# Appendix: The weighted-density approximation from idempotency

**Conventions.** Hartree atomic units are used. The system is spin-unpolarized: $N$ non-interacting electrons doubly occupy orthonormal orbitals $\phi_i$. The spin-summed density matrix, the density and the non-interacting kinetic energy are

$$\gamma(\mathbf r,\mathbf r')=2\sum_i\phi_i(\mathbf r)\phi_i^*(\mathbf r'),\qquad n(\mathbf r)=\gamma(\mathbf r,\mathbf r),$$

$$T_s=-\frac12\int\left[\nabla'^2\gamma(\mathbf r,\mathbf r')\right]_{\mathbf r'=\mathbf r}d^3r. \tag{1}$$

We write $n=n(\mathbf r)$, $n'=n(\mathbf r')$ and $s=|\mathbf r-\mathbf r'|$. Densities are positive and smooth apart from nuclear cusps. They either decay at infinity or are periodic, so that integration by parts leaves no surface terms. Energies of infinite systems are taken per unit volume.

## Problem 1. The sum rule

*Show that $\gamma/2$ is idempotent, and find the condition that this places on $|\gamma|^2$ at each point $\mathbf r$.*

**Solution.** In the product of two density matrices the integral over the shared coordinate gives $\delta_{ij}$, by orthonormality. Hence

$$\int\gamma(\mathbf r,\mathbf r')\gamma(\mathbf r',\mathbf r'')\,d^3r'=4\sum_i\phi_i(\mathbf r)\phi_i^*(\mathbf r'')=2\gamma(\mathbf r,\mathbf r''),$$

which says that $(\gamma/2)^2=\gamma/2$. Setting $\mathbf r''=\mathbf r$ and using $\gamma(\mathbf r',\mathbf r)=\gamma^*(\mathbf r,\mathbf r')$ gives

$$\int|\gamma(\mathbf r,\mathbf r')|^2\,d^3r'=2n(\mathbf r). \tag{2}$$

This is one real condition at each point, so it can be used to fix one real function of position in a model of $\gamma$.

## Problem 2. The uniform gas

*Find $\gamma$ for the uniform gas with Fermi wave number $k_F$. Write it as $n\,g(k_Fs)$, and obtain the small-argument expansion of $g$, a bound on $|g|$ and the Fourier transform of $g^2$.*

**Solution.** The occupied orbitals are the plane waves with $p<k_F$, so

$$\gamma=2\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,e^{i\mathbf p\cdot\mathbf s},\qquad n=\frac{k_F^3}{3\pi^2},$$

where $\mathbf s=\mathbf r-\mathbf r'$. Thus $g(ks)$ is the average of $e^{i\mathbf p\cdot\mathbf s}$ over a ball of radius $k$ and volume $V_k=4\pi k^3/3$. The angular average is $\sin(ps)/(ps)$, and the radial integral gives

$$g(x)=\frac{3(\sin x-x\cos x)}{x^3}=\frac{3j_1(x)}{x}=1-\frac{x^2}{10}+O(x^4), \tag{3}$$

with $j_1$ the spherical Bessel function. For $x>0$, $g$ is the average of a cosine that is not constant over the ball, so $|g(x)|<1$. Equation (3) also shows that $g(0)=1$ and that $g\to0$ as $x\to\infty$.

By the convolution theorem, the transform of $g^2$ at wave vector $\mathbf q$ is $(2\pi)^3/V_k^2$ times the volume common to two such balls whose centres are a distance $q$ apart. For $q<2k$ this volume consists of two caps:

$$2\pi\int_{q/2}^{k}(k^2-z^2)\,dz=V_k\,w\!\left(\frac{q}{2k}\right),$$

$$w(y)=1-\frac32y+\frac12y^3\quad(0\le y\le1). \tag{4}$$

For $q\ge2k$ the common volume is zero, and we set $w(y)=0$ for $y\ge1$. Both $w$ and its first derivative are continuous at $y=1$. Since $(2\pi)^3/V_k=6\pi^2/k^3$,

$$\int g^2(ks)\,e^{-i\mathbf q\cdot\mathbf s}\,d^3s=\frac{6\pi^2}{k^3}\,w\!\left(\frac{q}{2k}\right). \tag{5}$$

## Problem 3. The functional

*For an inhomogeneous density adopt the ansatz*

$$\tilde\gamma(\mathbf r,\mathbf r')=\sqrt{nn'}\;g\big(k(\mathbf r)\,s\big). \tag{6}$$

*Fix $k(\mathbf r)\ge0$ by Eq. (2), decide when a solution exists in a finite system, and evaluate the kinetic energy.*

**Solution.** Because $g(0)=1$, the diagonal of $\tilde\gamma$ is $n$ for any $k$. Inserting Eq. (6) in Eq. (2) and dividing by $n$ gives

$$S(\mathbf r,k)\equiv\int n(\mathbf r')\,g^2(ks)\,d^3r'=2\quad\text{at }k=k(\mathbf r). \tag{7}$$

The wave number at $\mathbf r$ is therefore set by the density around $\mathbf r$, weighted with $g^2$. The conditions imposed on $\tilde\gamma$ are its diagonal and Eq. (7); symmetry in its two arguments and the off-diagonal part of idempotency are not required.

For finite $N$, dominated convergence shows that $S$ is continuous in $k$ and tends to zero as $k\to\infty$. Also $S\le S(\mathbf r,0)=N$. Equation (7) thus has a root at every point if $N\ge2$, and none for a density that integrates to less than 2. If there are several roots, we take the smallest.

In Eq. (1) the Laplacian acts on $\mathbf r'$, so $k(\mathbf r)$ is a constant under it:

$$\nabla'^2\tilde\gamma=\sqrt n\left[g\,\nabla'^2\sqrt{n'}+2\,\nabla'\sqrt{n'}\cdot\nabla'g+\sqrt{n'}\,\nabla'^2g\right].$$

From Eq. (3) and $\nabla'^2s^2=6$, the values at $\mathbf r'=\mathbf r$ are $g=1$, $\nabla'g=0$ and $\nabla'^2g=-3k^2/5$. The integrand of the kinetic energy becomes $-\tfrac12\sqrt n\,\nabla^2\sqrt n+\tfrac3{10}nk^2$. Integrating the first term by parts gives the weighted-density approximation (WDA),

$$\boxed{T_{\rm WDA}[n]=T_W[n]+\frac3{10}\int n(\mathbf r)\,k^2(\mathbf r)\,d^3r} \tag{8}$$

where

$$T_W[n]=\frac12\int|\nabla\sqrt n|^2\,d^3r=\frac18\int\frac{|\nabla n|^2}{n}\,d^3r$$

is the von Weizsäcker functional. Equations (7) and (8) contain the density and no orbitals, and they imply $T_{\rm WDA}\ge T_W$.

## Problem 4. Two cases in which the functional equals $T_s$

*Solve Eq. (7) and compare $T_{\rm WDA}$ with $T_s$ for (a) the uniform gas and (b) a two-electron singlet whose electrons occupy one positive orbital.*

**Solution.** (a) Equation (5) at $q=0$ turns the sum rule into $6\pi^2n/k^3=2$. Its single root is $k=(3\pi^2n)^{1/3}=k_F$, so $\tilde\gamma$ is the density matrix of Problem 2. Since $T_W=0$, Eq. (8) gives $\tfrac3{10}nk_F^2$ per unit volume. The direct sum over occupied states gives the same value:

$$2\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,\frac{p^2}{2}=\frac{k_F^5}{10\pi^2}=\frac3{10}nk_F^2 .$$

(b) Subtracting Eq. (7) from the normalization $\int n'\,d^3r'=2$ leaves

$$\int n(\mathbf r')\left[1-g^2(ks)\right]d^3r'=0 .$$

For $k>0$ the integrand is positive at every $s>0$, by the bound of Problem 2. The single root is therefore $k(\mathbf r)=0$ at every point, whatever the shape of the density. The ansatz reduces to $\tilde\gamma=\sqrt{nn'}$. The occupied orbital is $\phi=\sqrt{n/2}$, so the true density matrix $2\phi(\mathbf r)\phi(\mathbf r')$ is also $\sqrt{nn'}$. Hence

$$T_{\rm WDA}=T_W=T_s\qquad(N=2). \tag{9}$$

In both cases $\tilde\gamma=\gamma$, so the ansatz satisfies the full idempotency relation.

## Problem 5. A weakly modulated gas

*Let $n=n_0(1+\epsilon\cos\mathbf q\cdot\mathbf r)$, with $n_0=k_F^3/3\pi^2$, $q>0$ and $\epsilon\to0$. Put $\eta=q/2k_F$ and define $F(\eta)$ through the mean kinetic energy per volume,*

$$\frac TV=n_0k_F^2\left[\frac3{10}+\frac{\epsilon^2}{12}F(\eta)+o(\epsilon^2)\right]. \tag{10}$$

*Find $F$ for the WDA.*

**Solution.** In Eq. (7) the wave number is fixed during the integration, so Eq. (5) applies to each Fourier component of the density. With $u=k(\mathbf r)/k_F$ and $t=\epsilon\cos\mathbf q\cdot\mathbf r$, the sum rule becomes

$$u^3=1+t\,w(\eta/u). \tag{11}$$

The energy is wanted to second order, and so is $u$. Write $u=1+u_1t+u_2t^2+\dots$, and let $w$ and $\dot w=dw/d\eta$ be evaluated at $\eta$. Then $w(\eta/u)=w-\eta\dot w\,u_1t+\dots$, and the first two orders of Eq. (11) read

$$3u_1=w,\qquad 3u_2+3u_1^2=-\eta\dot w\,u_1 .$$

Their solution is

$$u_1=\frac w3,\qquad u_2=-\frac{w^2+\eta w\dot w}{9}.$$

In $nk^2=n_0k_F^2(1+t)u^2$ the term linear in $t$ averages to zero. The coefficient of $t^2$ in $(1+t)u^2$ is

$$b=2u_1+u_1^2+2u_2=\frac{6w-w^2-2\eta w\dot w}{9}.$$

The mean of $t^2$ is $\epsilon^2/2$, so the second term of Eq. (8) contributes $\tfrac3{20}n_0k_F^2\epsilon^2b$ to $T/V$, or $9b/5$ to $F$. The von Weizsäcker term contributes $n_0\epsilon^2q^2/16$ to $T/V$, or $3\eta^2$ to $F$. Together,

$$F_{\rm WDA}=3\eta^2+\frac{6w-w^2-2\eta w\dot w}{5}.$$

Inserting Eq. (4) gives

$$F_{\rm WDA}(\eta)=\begin{cases}1-\frac35\eta+\frac{33}{20}\eta^2-\frac15\eta^3+\frac32\eta^4-\frac7{20}\eta^6,&\eta\le1,\\[4pt]3\eta^2,&\eta\ge1.\end{cases} \tag{12}$$

## Problem 6. Comparison with the Lindhard response

*Find the function $F$ that belongs to $T_s$, and compare it with Eq. (12).*

**Solution.** The static response of the non-interacting uniform gas at zero temperature, defined by $\delta n=\chi_0\,\delta v_s$ for a change $\delta v_s$ of the potential, is the Lindhard function

$$\chi_0(q)=-\frac{k_F}{\pi^2}f(\eta),\qquad f(\eta)=\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right| .$$

Varying the Euler equation $\delta T_s/\delta n+v_s=\mu$, with $\mu$ the chemical potential, shows that the second functional derivative of $T_s$ is $-1/\chi_0$ at $q>0$. The mean of $(\delta n)^2$ is $n_0^2\epsilon^2/2$, so the second-order energy per volume is

$$-\frac{n_0^2\epsilon^2}{4\chi_0}=\frac{n_0k_F^2\epsilon^2}{12f}.$$

Comparison with Eq. (10) gives $F_L=1/f$. At small $\eta$, $f=1-\eta^2/3+\dots$, and at large $\eta$, $f=1/(3\eta^2)+1/(15\eta^4)+\dots$. Therefore

$$F_L=1+\frac{\eta^2}{3}+O(\eta^4)\quad(\eta\to0),\qquad F_L=3\eta^2-\frac35+O(\eta^{-2})\quad(\eta\to\infty).$$

| $\eta$ | $F_{\rm WDA}$ | $F_L$ |
|---|---|---|
| limit $0$ | 1 | 1 |
| $1/4$ | 0.956 | 1.022 |
| $1/2$ | 1.176 | 1.097 |
| $1$ | 3 | 2 |
| $2$ | 12 | 11.361 |

The two functions share the limit 1 at long wavelength and the leading term $3\eta^2$ at short wavelength. They differ in three respects:

- At small $\eta$, $F_{\rm WDA}$ falls below 1 through the term $-3\eta/5$, whereas $F_L$ has no linear term and rises above 1.
- At $q=2k_F$, the WDA assigns to the modulation 3/2 times its true second-order kinetic energy.
- At large $\eta$, $F_{\rm WDA}$ lacks the constant $-3/5$.

The functional thus reproduces the energy of the uniform gas but not its linear response.

The WDA response $1/F_{\rm WDA}$ from Eq. (12) is compared in the figure with the Lindhard response $1/F_L=f$, both in units of $-k_F/\pi^2$, so that they depend on $\eta$ alone. Both start from 1, but the WDA curve first rises to a maximum, whereas the Lindhard curve falls throughout. The WDA curve then crosses below it, reaches $1/3$ instead of $1/2$ at $q=2k_F$, and approaches it again as both tend to $1/(3\eta^2)$.

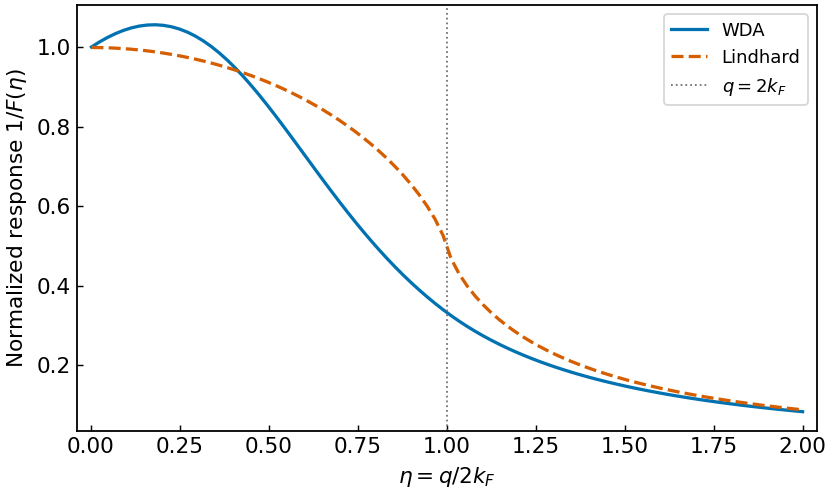

## Problem 7. The Li⁺ ion

*Treat Li⁺ as a nonrelativistic two-electron singlet bound to a fixed point nucleus of charge $Z$ = 3. Take as an assumed model the densities*

$$n(r)=\frac{2\zeta^3}{\pi}e^{-2\zeta r},$$

*which integrate to 2 for any $\zeta>0$. (a) Evaluate the sum rule at the nucleus. (b) Minimize over $\zeta$ the energy made of $T_{\rm WDA}$ and the nuclear, Hartree and exchange terms, with correlation omitted. (c) Find what changes if the local Fermi wave number $k_{\rm loc}=(3\pi^2n)^{1/3}$ replaces the root of Eq. (7) in the kinetic energy.*

**Solution.** (a) The Fourier transform of the density is $2/(1+q^2/4\zeta^2)^2$. Parseval's theorem, Eq. (5) and the substitution $q=2ky$ give

$$S(\mathbf 0,k)=48\int_0^1\frac{y^2\,w(y)}{\left(1+k^2y^2/\zeta^2\right)^2}\,dy. \tag{13}$$

Since $\int_0^1y^2w\,dy=1/24$, this equals 2 at $k=0$, and it decreases strictly as $k$ grows. The root at the nucleus is $k=0$, and by Problem 4(b) the same holds at every other point.

(b) With $k=0$ and $|\nabla n|=2\zeta n$,

$$T_{\rm WDA}=T_W=\frac{\zeta^2}{2}\int n\,d^3r=\zeta^2 .$$

The nuclear attraction is $-Z\int(n/r)\,d^3r=-2Z\zeta$. Poisson's equation gives the Hartree potential and energy,

$$v_H=\frac2r\left[1-(1+\zeta r)e^{-2\zeta r}\right],\qquad E_H=\frac12\int n\,v_H\,d^3r=\frac54\zeta .$$

The exchange energy of a closed-shell determinant is $E_x=-\tfrac14\iint|\gamma|^2s^{-1}\,d^3r\,d^3r'$. Here $|\gamma|^2=nn'$, so $E_x=-E_H/2$, and

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta . \tag{14}$$

The minimum lies at $\zeta_0=Z-5/16$, where $E=-\zeta_0^2$. For Li⁺ the model gives $\zeta_0$ = 2.6875 bohr⁻¹ and $E$ = −7.223 hartree.

(c) At the nucleus $k_{\rm loc}=(6\pi)^{1/3}\zeta$, which is 7.15 bohr⁻¹ at $\zeta_0$. Equation (13) then gives $S$ = 0.380 for any $\zeta$, in place of the required 2, so the local choice violates idempotency. It also turns the second term of Eq. (8) into the Thomas–Fermi energy,

$$T_{\rm TF}=\frac3{10}(3\pi^2)^{2/3}\int n^{5/3}\,d^3r=C\zeta^2,\qquad C=\frac{81}{625}(6\pi)^{2/3},$$

with $C$ = 0.918. At $\zeta_0$ the kinetic energy becomes $(1+C)\zeta_0^2$ = 13.85 hartree, which exceeds $T_s$ by 91.8 percent. If the potential terms of Eq. (14) are kept and the energy is minimized again, the exponent drops to $\zeta_0/(1+C)$ = 1.40 bohr⁻¹ and the energy rises to $-\zeta_0^2/(1+C)$ = −3.766 hartree.

The sum rule removes the whole of this excess by forcing $k$ to vanish. For the model density of Li⁺ at $\zeta_0$, the weighted-density approximation gives $T_{\rm WDA}=T_W=T_s$ = 7.223 hartree.